## Premises and conventions

A wafer of thickness $W$ occupies $-W/2\le x\le W/2$ and is uniform in the plane, so the concentration $C(x,t)$ of the dissolved impurity depends on depth and time. The derivation rests on four premises.

1. The impurity is mobile and dilute, with a constant diffusivity $D>0$. There is no trapping, precipitation or drift.
2. At each face the gas removes the impurity by a first-order reaction. The outward flux is $J=vC$, where $C$ is the concentration just inside the face and $v>0$ is a constant with the dimension of velocity.
3. The gas returns no impurity to the wafer.
4. The thickness $W$ stays constant.

Fick's second law and the two surface conditions are then

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad
-D\frac{\partial C}{\partial x}\Big|_{W/2}=vC\Big|_{W/2},\qquad
D\frac{\partial C}{\partial x}\Big|_{-W/2}=vC\Big|_{-W/2}.$$

The signs differ because the outward direction is $+x$ at the right face and $-x$ at the left face.

With the scaled depth $\xi=2x/W$, which runs from $-1$ to $1$, the surface conditions contain a single dimensionless number:

$$\frac{\partial C}{\partial \xi}=\mp\eta\,C\quad\text{at }\xi=\pm1,\qquad \eta=\frac{vW}{2D}.$$

## Decay modes

Insert $C=X(\xi)\,e^{-\lambda t}$ into the diffusion equation. This gives

$$\frac{4D}{W^2}X''=-\lambda X ,$$

where primes denote derivatives with respect to $\xi$. Multiply by the complex conjugate $X^*$, integrate over $\xi$ by parts, and use the surface conditions:

$$\lambda\int_{-1}^{1}|X|^2d\xi=\frac{4D}{W^2}\left[\int_{-1}^{1}|X'|^2d\xi+\eta|X(1)|^2+\eta|X(-1)|^2\right].$$

Hence $\lambda$ is real and not negative. If it were zero, $X$ would be constant and would vanish at the faces, so it would vanish everywhere. Every mode therefore has $\lambda>0$, and one may write

$$\lambda=\frac{4Dq^2}{W^2},\qquad q>0,\qquad X=A\cos q\xi+B\sin q\xi .$$

The conditions at $\xi=1$ and $\xi=-1$ read

$$-Aq\sin q+Bq\cos q+\eta(A\cos q+B\sin q)=0,$$

$$Aq\sin q+Bq\cos q-\eta(A\cos q-B\sin q)=0.$$

Their difference and their sum separate the two coefficients:

$$A\,(q\sin q-\eta\cos q)=0,\qquad B\,(q\cos q+\eta\sin q)=0.$$

A mode with $A\neq0$ requires $q\sin q=\eta\cos q$. Here $\cos q$ cannot vanish, since $\sin q$ would then have to vanish too. The even modes thus satisfy

$$q\tan q=\eta .$$

A mode with $B\neq0$ requires $q\cos q+\eta\sin q=0$.

## The slowest mode

The smallest $q$ gives the smallest decay rate. On $0<q<\pi/2$,

$$\frac{d}{dq}(q\tan q)=\tan q+\frac{q}{\cos^2q}>0,$$

and $q\tan q$ rises from 0 without bound. The even condition therefore has one root $q_1$ in this interval for every $\eta>0$.

The odd condition has no root with $0<q\le\pi/2$, because there $q\cos q\ge0$ and $\eta\sin q>0$. All odd modes thus have $q>\pi/2$ and decay faster than the mode $q_1$. The remaining even roots also exceed $\pi/2$. Since $\tan q$ is negative between $\pi/2$ and $\pi$ and zero at $\pi$, the second even root $q_2$ exceeds $\pi$.

The slowest decay time is consequently

$$\boxed{\;\tau=\frac{W^2}{4Dq_1^2},\qquad q_1\tan q_1=\frac{vW}{2D},\qquad 0<q_1<\frac{\pi}{2}\;}$$

This mode is present in every nonzero, nonnegative, square-integrable starting profile. Its shape $\cos q_1\xi$ is positive throughout the wafer, so its overlap with such a profile is positive. The modes are orthogonal and complete by the Sturm–Liouville theorem. All others decay faster, so $e^{t/\tau}C$ tends in mean square to a positive multiple of $\cos q_1\xi$.

A balance of atoms checks the result. In the slowest mode, the ratio of mean to surface concentration is

$$\frac{\tfrac12\int_{-1}^{1}\cos q_1\xi\,d\xi}{\cos q_1}=\frac{\tan q_1}{q_1}.$$

The content per unit area is $W$ times the mean concentration, and the two faces remove $2v$ times the surface concentration per unit area and time. Their quotient is

$$\frac{W}{2v}\frac{\tan q_1}{q_1}=\frac{W}{2v}\frac{\eta}{q_1^2}=\frac{W^2}{4Dq_1^2}=\tau .$$

## Bounds and limits

Split the factor $1/q_1^2$ as

$$\frac1{q_1^2}=\frac{\cot q_1}{q_1}+g(q_1),\qquad g(q)=\frac{1-q\cot q}{q^2}.$$

The root equation gives $\cot q_1/q_1=1/\eta$. Multiplication by $W^2/(4D)$ then yields

$$\tau=\frac{W}{2v}+\frac{W^2}{4D}\,g(q_1).$$

The partial-fraction expansion of the cotangent gives

$$g(q)=\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2-q^2}.$$

Each term increases on $0<q<\pi/2$, and so does $g$. Its limit at $q\to0$ is $(2/\pi^2)\sum n^{-2}=1/3$, and its value at $q=\pi/2$ is $4/\pi^2$. Therefore

$$\frac{W}{2v}+\frac{W^2}{12D}<\tau<\frac{W}{2v}+\frac{W^2}{\pi^2D}.$$

**Surface reaction limits, $\eta\to0$.** Division of the bounds by $W/(2v)$ gives

$$1+\frac{\eta}{3}<\frac{2v\tau}{W}<1+\frac{4\eta}{\pi^2},$$

so $\tau$ tends to $W/(2v)$ in the sense that their ratio tends to 1.

**Diffusion limits, $\eta\to\infty$.** The root equation gives $0<\cot q_1=q_1/\eta<\pi/(2\eta)$. Hence $\cot q_1\to0$ and $q_1\to\pi/2$, so the ratio of $\tau$ to $W^2/(\pi^2D)$ tends to 1.

## Purification from a uniform start

Let the initial concentration be uniform, $C(x,0)=C_0$. By symmetry the odd modes are absent. Number the even roots $q_1<q_2<\dots$ and write

$$C=C_0\sum_n a_n\cos(q_n\xi)\,e^{-4Dq_n^2t/W^2}.$$

For $m\ne n$ the overlap of two even modes is

$$\int_{-1}^{1}\cos q_m\xi\cos q_n\xi\,d\xi
=\frac{2(q_m\sin q_m\cos q_n-q_n\sin q_n\cos q_m)}{q_m^2-q_n^2}=0,$$

because $q_m\sin q_m=\eta\cos q_m$ and likewise for $n$. The integrals needed for the projection are

$$\int_{-1}^{1}\cos q_n\xi\,d\xi=\frac{2\sin q_n}{q_n},\qquad
\int_{-1}^{1}\cos^2q_n\xi\,d\xi=1+\frac{\sin q_n\cos q_n}{q_n}.$$

Their quotient is

$$a_n=\frac{2\sin q_n}{q_n+\sin q_n\cos q_n}.$$

The mean of each cosine over the wafer is $\sin q_n/q_n$. The fraction of impurity left is therefore

$$f(t)=\sum_n b_n e^{-4Dq_n^2t/W^2},\qquad
b_n=\frac{2\sin^2q_n}{q_n(q_n+\sin q_n\cos q_n)}.$$

With $\tan q_n=\eta/q_n$, one has $\sin^2q_n=\eta^2/(q_n^2+\eta^2)$ and $\sin q_n\cos q_n=\eta q_n/(q_n^2+\eta^2)$, which leads to

$$b_n=\frac{2\eta^2}{q_n^2(q_n^2+\eta^2+\eta)}.$$

All $b_n$ are positive, and Parseval's relation for the uniform profile gives $\sum_n b_n=1$. Since $q_n>\pi$ for $n\ge2$, for $t>0$

$$0<f(t)-b_1e^{-t/\tau}<(1-b_1)\,e^{-4\pi^2Dt/W^2}.$$

The first term falls to a target fraction $f_*<b_1$ at

$$t_*=\tau\ln\frac{b_1}{f_*}.$$

## Numerical illustration

Consider a model semiconductor wafer with $W=$ 725 µm that contains dissolved copper and is held in an HCl–H₂ mixture at 900 °C. The diffusivity at this temperature is assumed to be $D=$ 5 × 10⁻⁵ cm²/s, and the surface rate constant is assumed to be $v=$ 10⁻³ cm/s. The gas enters through $v$. The resulting times belong to this model.

The dimensionless surface rate is $\eta=vW/(2D)=$ 0.725, and the root of $q_1\tan q_1=\eta$ is $q_1=$ 0.7611. The slowest decay time is

$$\tau=\frac{W^2}{4Dq_1^2},$$

which equals 45.4 s. The surface term $W/(2v)$ supplies 36.2 s of this, and the diffusion term $W^2g(q_1)/(4D)$ supplies 9.12 s. The bounds derived above are 45.0 s and 46.9 s, and $\tau$ lies between them. In the slowest mode the concentration at the faces is $\cos q_1=$ 0.724 times that at mid-depth.

The surface rate constant $v$ is varied in the plot of $\tau$, while $W=$ 725 µm and $D=$ 5 × 10⁻⁵ cm²/s are held fixed. At small $v$ the decay time approaches the surface limit $W/(2v)$, and at large $v$ it levels off towards the diffusion limit $W^2/(\pi^2D)$. The model wafer, at $v=$ 10⁻³ cm/s, lies on the surface-limited side of the crossing of the two limits, with $\tau$ visibly above both.

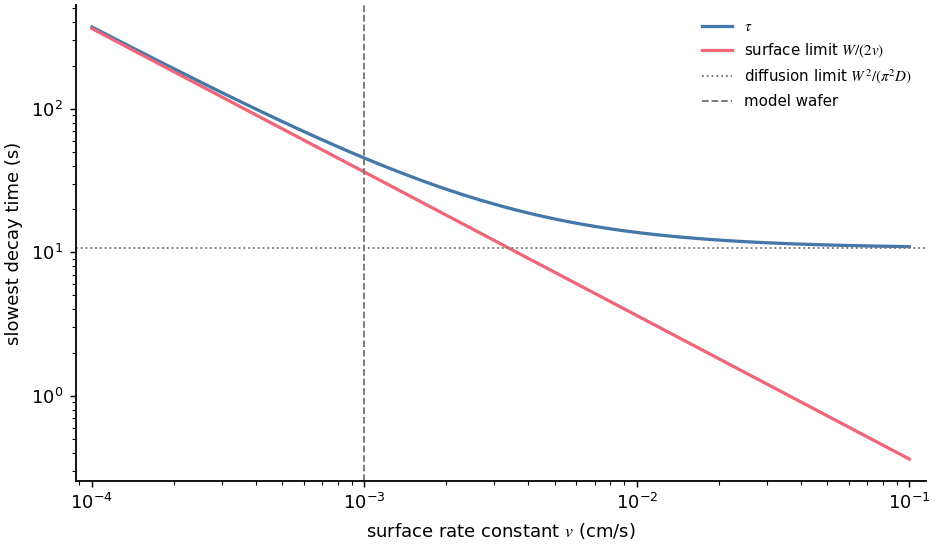

For a uniform start, $b_1=$ 0.9917. Reduction of the copper content to a fraction $f_*=$ 0.001 of its initial value takes $t_*=\tau\ln(b_1/f_*)=$ 313 s. At this time the faster modes add less than one millionth of $f_*$ to the remaining fraction.